\section*{Wrong attempt: the driven shooting formula on a free-running converter}

\textbf{This section is wrong; its final voltage must not be used.}

I model a buck converter as an ideal switch node at voltage $u$, feeding an inductance $L$ in series with a load $R$. The load voltage $v$ then obeys
\begin{equation}
\tau\frac{dv}{dt}=u-v,\qquad \tau=\frac{L}{R},
\end{equation}
with $\tau=1$~ms. The node sits at $u=V_s$ (on) or $u=0$ (off), with an assumed supply $V_s=5$~V.

There is no clock. A comparator sets $u=0$ when $v\ge V_2$ and $u=V_s$ when $v\le V_1$. Between the thresholds it keeps its last state. Integrating the two exponentials between $V_1$ and $V_2$ gives the natural period
\begin{equation}
T_0=t_{\rm on}+t_{\rm off}
=\tau\ln\frac{V_s-V_1}{V_s-V_2}+\tau\ln\frac{V_2}{V_1}.
\end{equation}
I want switching at 1~MHz and an assumed duty ratio $D=t_{\rm on}/T_0=0.3$. Solving the two interval equations for the thresholds gives
\begin{equation}
V_1=V_s\,\frac{e^{DT_0/\tau}-1}{e^{T_0/\tau}-1},\qquad
V_2=V_1e^{(1-D)T_0/\tau},
\end{equation}
that is, $V_1=1.49948$~V and $V_2=1.50053$~V.

Now I pretend not to know $T_0$ exactly. I fix a trial period $T=T_0+\delta$ with $\delta=10$~ns, and start in the on state at $x=(V_1+V_2)/2$. Let $F_T(x)$ be the voltage after time $T$, and let $M=\partial F_T/\partial x$ be the monodromy matrix, here a number. After $T_0$ the trajectory is back at $x$ in the on state, and it spends the remaining $\delta$ rising:
\begin{equation}
F_T(x)=V_s-(V_s-x)e^{-\delta/\tau},\qquad M=e^{-\delta/\tau}.
\end{equation}
The end point is still below $V_2$, so this branch applies. I insert both into the shooting update:
\begin{equation}
x_{\rm new}=x+\frac{F_T(x)-x}{1-M}
=x+\frac{(V_s-x)(1-e^{-\delta/\tau})}{1-e^{-\delta/\tau}}=V_s .
\label{eq:wrong}
\end{equation}
My wrong answer: the periodic state has $v=5$~V at the start of the period.

\section*{The symptom}

The thresholds have dropped out of the answer, although they define the oscillation. The proposed voltage also lies above $V_2$, where the comparator forces the switch off.

So I run one trial period from $v=V_s$. The node stays at $u=0$ throughout, and the voltage changes by
\begin{equation}
F_T(V_s)-V_s=-V_s\left(1-e^{-T/\tau}\right).
\end{equation}
This mismatch has magnitude 5.05~mV. Before the update the mismatch was 0.0350~mV. The supposed solution closes the period worse than my starting guess did.

Setting $\delta=0$ exposes the cause: the quotient in (\ref{eq:wrong}) becomes $0/0$.

\section*{The faulty line}

The first equality in (\ref{eq:wrong}) is at fault. It treats $T$ as known, as it would be if a clock imposed it. In a free oscillator $T$ is an unknown.

At $T=T_0$, every on-state voltage between the thresholds returns to itself, so the start point is not unique. For a small nonzero $\delta$ that leaves the end point on the same on branch, $F_T(x)-x=(V_s-x)(1-e^{-\delta/\tau})$ is nonzero, so such a start point does not close at all.

The same singularity follows for a smooth free circuit $dx/dt=f(x)$ with a periodic orbit. Let $\phi_s(x)$ be the state reached from $x$ after time $s$. On the orbit,
\begin{equation}
F_{T_0}(\phi_s(x))=\phi_s(x).
\end{equation}
Differentiating at $s=0$ gives
\begin{equation}
Mf(x)=f(x),\qquad (I-M)f(x)=0 .
\end{equation}
Since $f\ne0$ on a nonconstant orbit, $I-M$ is singular.

\section*{Mended derivation}

\subsection*{Free-running circuit: solve for the period too}

I define the mismatch $r=F_T(x)-x$ and linearise it in both unknowns. Because $\partial F_T/\partial T=f(F_T(x))\equiv g$, Newton's condition is
\begin{equation}
(I-M)\Delta x-g\,\Delta T=r .
\end{equation}
One more equation must pick a point on the orbit. I hold one combination of the states fixed, $p^{\mathsf T}\Delta x=0$:
\begin{equation}
\begin{pmatrix} I-M & -g\\ p^{\mathsf T} & 0\end{pmatrix}
\begin{pmatrix}\Delta x\\ \Delta T\end{pmatrix}
=\begin{pmatrix} r\\ 0\end{pmatrix}.
\label{eq:border}
\end{equation}

At the orbit $g=f$. This matrix is nonsingular there if the multiplier 1 is algebraically simple and $p^{\mathsf T}f\ne0$. To see it, suppose $(I-M)a=bf$ and $p^{\mathsf T}a=0$. A nonzero $b$ would make $a$ a generalised eigenvector for the multiplier 1, against simplicity. Hence $b=0$, so $a$ is proportional to $f$, and the last condition gives $a=0$.

For my converter $p=1$, so $\Delta x=0$. With $g=(V_s-x)e^{-\delta/\tau}/\tau$ I get
\begin{equation}
\Delta T=-\frac{r}{g}=-\tau\left(e^{\delta/\tau}-1\right).
\end{equation}
The new period error is
\begin{equation}
\delta_{\rm new}=\delta-\tau\left(e^{\delta/\tau}-1\right)
=-\frac{\delta^2}{2\tau}+O(\delta^3).
\end{equation}
One step cuts the magnitude of the period error from 10~ns to 0.0500~ps, while the voltage stays at its chosen value $x=1.50000$~V.

The plot below shows the magnitude of the period error before and after one step, against the initial error $\delta$, with $\tau=1$~ms held fixed. On the logarithmic axes the remaining error has twice the slope of the initial one, as the leading term $\delta^2/(2\tau)$ requires, so the step gains more the better the first period guess is.

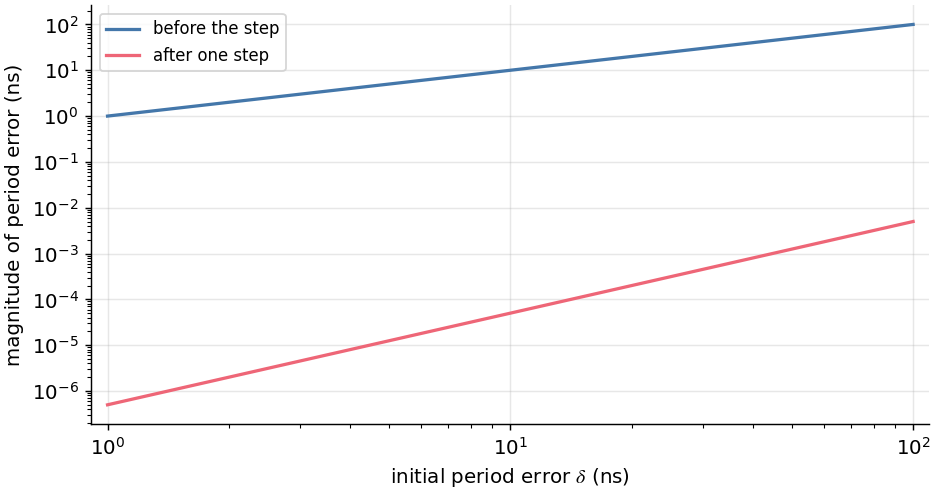

\subsection*{Clocked circuit: the original update is right}

Now a clock replaces the comparator and fixes both $T=T_0$ and the switching instants. With $T$ known, Newton's method on $F(x)-x=0$ gives
\begin{equation}
x_{\rm new}=x+(I-M)^{-1}\bigl(F(x)-x\bigr),
\label{eq:shoot}
\end{equation}
provided no multiplier equals 1. A linear circuit with prescribed sources and switching instants has $F(x)=Mx+b$ with constant $M$ and $b$. Then
\begin{equation}
x_{\rm new}=x+(I-M)^{-1}(Mx+b-x)=(I-M)^{-1}b=x_*,
\end{equation}
the periodic state, in one step from any $x$.

For the clocked converter, with the period starting at turn-on,
\begin{equation}
M=e^{-T/\tau},\qquad
b=V_s\left(e^{-(1-D)T/\tau}-e^{-T/\tau}\right),
\end{equation}
and $b/(1-M)=V_1$. The update therefore lands on the valley voltage, 1.49948~V.

Plain transient analysis applies $F$ repeatedly, so its error obeys $e_n=M^ne_0$. If $e_0$ lies along the eigenvector of the largest multiplier $\mu$, with $0<|\mu|<1$, reducing the error by a factor $\varepsilon<1$ takes
\begin{equation}
n\ge\frac{\ln(1/\varepsilon)}{\ln(1/|\mu|)}
\end{equation}
periods. Here $\ln(1/\mu)=T/\tau$, so $n\ge(\tau/T)\ln(1/\varepsilon)$. For $\varepsilon=0.001$ I need 6908 periods.

Shooting integrates two scalar equations, for $v$ and for its sensitivity to the start value, over one period. Counting equation-periods and leaving out the final division, the gain is $n/2=3454$.

\section*{Size of the error}

In the free-running converter at 1~MHz, the wrong update gives 5~V. The nearest voltage on the true orbit is $V_2$, so the error is at least
\begin{equation}
V_s-V_2=3.50\ \mathrm{V},
\end{equation}
or 3330 times the ripple $V_2-V_1$. It does not shrink with a better period guess, because $\delta$ cancels in (\ref{eq:wrong}) for every nonzero $\delta$ on that branch.

If I started a transient from the wrong voltage, the switch would be off and $v$ would first have to fall to $V_2$, where it joins the off branch of the periodic orbit. That takes $\tau\ln(V_s/V_2)=1.20$~ms, or 1200 natural periods. The bordered system (\ref{eq:border}) avoids this detour by correcting the period; the update (\ref{eq:shoot}) belongs to the clocked converter, whose period is known.